\section*{Focus residual of a bowed surface after field-by-field levelling}

A plane can follow the height and tilt of a curved surface, but it cannot follow its curvature. This guide derives the defocus that curvature leaves in a rectangular exposure field, first as a root-mean-square (rms) value and then as a peak-to-valley value. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The wafer surface has height \(Z(X,Y)\), measured along the optical axis and positive towards the lens. The origin of \(X\) and \(Y\) is the wafer centre.
\item Uniform curvature \(K\) means that the second derivatives of the height are constant:
\begin{equation}
\frac{\partial^2 Z}{\partial X^2}=\frac{\partial^2 Z}{\partial Y^2}=K,\qquad
\frac{\partial^2 Z}{\partial X\,\partial Y}=0 .
\end{equation}
With \(K>0\) the surface is a bowl that opens towards the lens; with \(K<0\) it is a dome.
\item The field is a rectangle of width \(W\) along \(X\) and height \(H\) along \(Y\). It lies wholly on the wafer and is static: all its points are exposed together, with one stage setting.
\item The image surface of the lens is a plane. Before each exposure the stage brings the least-squares plane of that field into the image plane. In the model this subtracts a linear function from the surface height and leaves the lateral coordinates unchanged.
\item Defocus \(e\) is the height of a surface point above the image plane after levelling. All parts of the field area carry equal weight.
\end{enumerate}

Angle brackets denote the average over the field,
\begin{equation}
\langle f\rangle=\frac{1}{WH}\int_{-H/2}^{H/2}\int_{-W/2}^{W/2} f(x,y)\,dx\,dy ,
\end{equation}
where \(x\) and \(y\) are measured from the field centre.

\subsection*{2. The surface seen from one field}

Since \(\partial^2 Z/\partial X^2=K\) and \(\partial^2 Z/\partial X\,\partial Y=0\), the slope \(\partial Z/\partial X\) equals \(KX\) plus a constant. In the same way \(\partial Z/\partial Y\) equals \(KY\) plus a constant. Measure heights from the tangent plane at the wafer centre. Both constants are then zero, and integration gives
\begin{equation}
Z=\frac K2\,(X^2+Y^2).
\end{equation}

\textbf{Predict.} A field is centred at \((X_0,Y_0)\), away from the wafer centre. Which part of its height profile depends on where it sits?

Put \(X=X_0+x\) and \(Y=Y_0+y\), and expand the squares:
\begin{equation}
Z=\underbrace{\frac K2(X_0^2+Y_0^2)+KX_0\,x+KY_0\,y}_{\text{a plane}}
+\underbrace{\frac K2(x^2+y^2)}_{q(x,y)} .
\end{equation}
The position enters through the height and tilt of a plane. The curved part \(q\) is the same for every field. Subtracting a plane from the surface changes its least-squares plane by exactly that plane, so the residual of \(Z\) equals the residual of \(q\). One calculation therefore serves all fields that lie wholly on the wafer.

\subsection*{3. The least-squares plane}

Let the plane fitted to \(q\) be \(\alpha+\beta x+\gamma y\). The quantity to minimise is
\begin{equation}
Q(\alpha,\beta,\gamma)=\big\langle (q-\alpha-\beta x-\gamma y)^2\big\rangle .
\end{equation}

\textbf{Predict.} Which values of \(\beta\) and \(\gamma\) does the symmetry of the field select?

The function \(q-\alpha\) is even in \(x\) and even in \(y\). Its products with \(x\) and with \(y\) are odd in one variable and average to zero over the centred rectangle. The product \(xy\) averages to zero for the same reason. What remains is
\begin{equation}
Q=\langle (q-\alpha)^2\rangle+\beta^2\langle x^2\rangle+\gamma^2\langle y^2\rangle .
\end{equation}
The two second moments are
\begin{equation}
\langle x^2\rangle=\frac1W\int_{-W/2}^{W/2}x^2\,dx=\frac{W^2}{12},\qquad
\langle y^2\rangle=\frac{H^2}{12}.
\end{equation}
Next, write \(q-\alpha=(q-\langle q\rangle)+(\langle q\rangle-\alpha)\). The first bracket has zero average, so the cross term vanishes on squaring:
\begin{equation}
Q=\big\langle (q-\langle q\rangle)^2\big\rangle+(\alpha-\langle q\rangle)^2
+\frac{\beta^2W^2}{12}+\frac{\gamma^2H^2}{12}.
\end{equation}
The first term does not depend on the plane, and the other three are squares with positive coefficients. The minimum is therefore unique and lies at
\begin{equation}
\beta=\gamma=0,\qquad
\alpha=\langle q\rangle=\frac K2\left(\frac{W^2}{12}+\frac{H^2}{12}\right)=\frac{K(W^2+H^2)}{24}.
\end{equation}
Relative to the tangent plane at the field centre, the best plane has no extra tilt. It is displaced in height by the mean of the curved part. The defocus after levelling is
\begin{equation}
e(x,y)=\frac K2\left[\left(x^2-\frac{W^2}{12}\right)+\left(y^2-\frac{H^2}{12}\right)\right].
\end{equation}

\subsection*{4. The rms defocus}

\textbf{Predict.} The defocus is a sum of a function of \(x\) and a function of \(y\). Do their contributions add directly, or as squares?

Call the two round brackets \(u(x)\) and \(v(y)\). Each has zero average. Over a rectangle the average of a product \(u(x)v(y)\) factorises, so \(\langle uv\rangle=\langle u\rangle\langle v\rangle=0\). The contributions add as squares:
\begin{equation}
\langle e^2\rangle=\frac{K^2}{4}\left(\langle u^2\rangle+\langle v^2\rangle\right).
\end{equation}
The fourth moment of \(x\) is
\begin{equation}
\langle x^4\rangle=\frac1W\int_{-W/2}^{W/2}x^4\,dx=\frac{2}{5W}\left(\frac W2\right)^5=\frac{W^4}{80},
\end{equation}
and hence
\begin{equation}
\langle u^2\rangle=\langle x^4\rangle-\langle x^2\rangle^2
=\frac{W^4}{80}-\frac{W^4}{144}=\frac{(9-5)\,W^4}{720}=\frac{W^4}{180}.
\end{equation}
The same integral in \(y\) gives \(\langle v^2\rangle=H^4/180\). Since \(\langle e\rangle=0\), the rms defocus is also the standard deviation of the defocus over the field:
\begin{equation}
\boxed{\,e_{\mathrm{rms}}=\frac{|K|}{2}\sqrt{\frac{W^4+H^4}{180}}\,}
\end{equation}

\subsection*{5. The peak-to-valley defocus}

\textbf{Predict.} Where in the field are the highest and lowest points of a bowl after levelling?

For \(K>0\) the defocus grows with \(x^2\) and with \(y^2\). Its minimum is at the field centre and its maximum is at the four corners, where \(x^2=W^2/4\) and \(y^2=H^2/4\). The two values are
\begin{equation}
e_{\mathrm{centre}}=-\frac{K(W^2+H^2)}{24},\qquad
e_{\mathrm{corner}}=\frac{K(W^2+H^2)}{12}.
\end{equation}
For \(K<0\) the two places exchange roles. In both cases the span is
\begin{equation}
\boxed{\,e_{\mathrm{PV}}=|e_{\mathrm{corner}}-e_{\mathrm{centre}}|=\frac{|K|\,(W^2+H^2)}{8}\,}
\end{equation}

\textbf{Predict.} The least-squares plane was chosen to minimise the rms value. Could some other plane give a smaller peak-to-valley value?

Take any plane \(\alpha+\beta x+\gamma y\). In the average over the four corners its tilt terms cancel, so that average equals the plane's value at the centre. Subtracting the plane therefore leaves unchanged the difference between the corner average and the centre value:
\begin{equation}
\frac14\sum_{\mathrm{corners}}e-e_{\mathrm{centre}}=\frac{K(W^2+H^2)}{8}.
\end{equation}
The maximum and minimum of \(e\) over the field differ by at least the magnitude of this quantity. No plane gives a smaller peak-to-valley defocus, and the least-squares plane attains the bound.

\subsection*{6. Field shape at fixed area}

\textbf{Predict.} The field area \(A=WH\) is fixed. Which aspect ratio leaves the least defocus?

Two squares settle the question:
\begin{equation}
\frac{W^4+H^4}{2}=A^2+\frac{(W^2-H^2)^2}{2},\qquad \frac{W^2+H^2}{2}=A+\frac{(W-H)^2}{2} .
\end{equation}
Both sums are smallest for \(W=H\). The square field thus minimises the rms and the peak-to-valley defocus together, with
\begin{equation}
e_{\mathrm{rms}}=\frac{|K|A}{6\sqrt{10}},\qquad e_{\mathrm{PV}}=\frac{|K|A}{4}\qquad(W=H).
\end{equation}
At fixed shape both measures are proportional to the field area.

\subsection*{7. From wafer bow to curvature}

Let the bow \(B\) be the magnitude of the height difference between the centre and the edge of a wafer of diameter \(D\), for the surface as it is held during exposure. Setting \(X^2+Y^2=D^2/4\) in the height of the surface gives
\begin{equation}
B=\frac{|K|}{2}\,\frac{D^2}{4}\quad\Longrightarrow\quad |K|=\frac{8B}{D^2}.
\end{equation}

\textbf{Predict.} What does the peak-to-valley formula become when \(K\) is replaced by the bow?

The factors of 8 cancel:
\begin{equation}
e_{\mathrm{PV}}=B\,\frac{W^2+H^2}{D^2}.
\end{equation}
The levelled field keeps a fraction of the bow equal to the square of the ratio of field diagonal to wafer diameter.

\subsection*{8. Numerical illustration}

A compound semiconductor wafer of diameter 100 mm is held with a bow of 20 \(\mu\)m. Its surface is a bowl of uniform curvature. The static field measures 20 mm by 15 mm and is centred 30 mm from the wafer centre along \(X\), so that it lies wholly on the wafer. The curvature is
\begin{equation}
K=\frac{8B}{D^2}=0.0160\ \mathrm{m^{-1}} .
\end{equation}

\textbf{Predict.} Before levelling, the tangent plane at the field centre rises by \(KX_0W\) across the field width. Is this rise larger or smaller than the peak-to-valley defocus that remains after levelling?

The rise is 9.60 \(\mu\)m, and levelling removes it. The remaining defocus is −0.417 \(\mu\)m at the field centre and 0.833 \(\mu\)m at the corners. Its two summary measures are
\begin{equation}
e_{\mathrm{rms}}=0.274\ \mu\mathrm{m},\qquad
e_{\mathrm{PV}}=1.25\ \mu\mathrm{m}.
\end{equation}
The removed rise is larger than the remaining peak-to-valley defocus. A field of the same size at the wafer centre has no such rise to remove, yet it keeps the same rms and peak-to-valley defocus, because \(X_0\) and \(Y_0\) do not enter either result.

Subtracting the least-squares plane leaves the defocus \(e(x,y)\), plotted here against \(x\) along the centre line \(y=0\) and along the field edge \(y=H/2\), for the field of 20 mm by 15 mm and \(K=0.0160\ \mathrm{m^{-1}}\). Both curves are the same parabola, shifted in height. The lowest point lies at the field centre and the highest at the corners, and the distance between the two horizontal lines is \(e_{\mathrm{PV}}\).

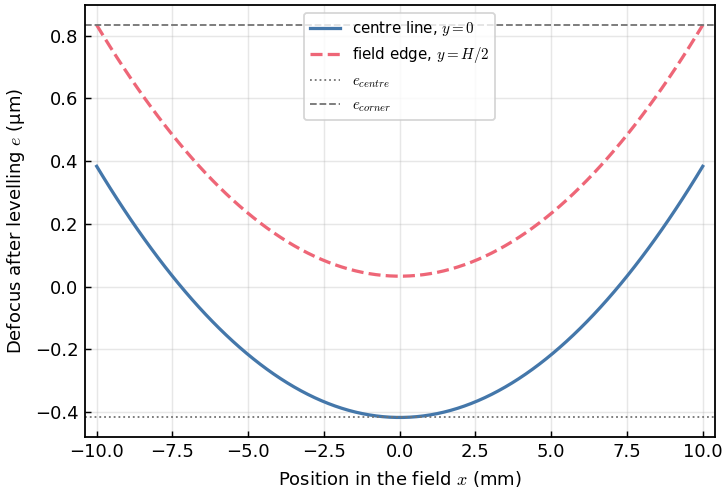

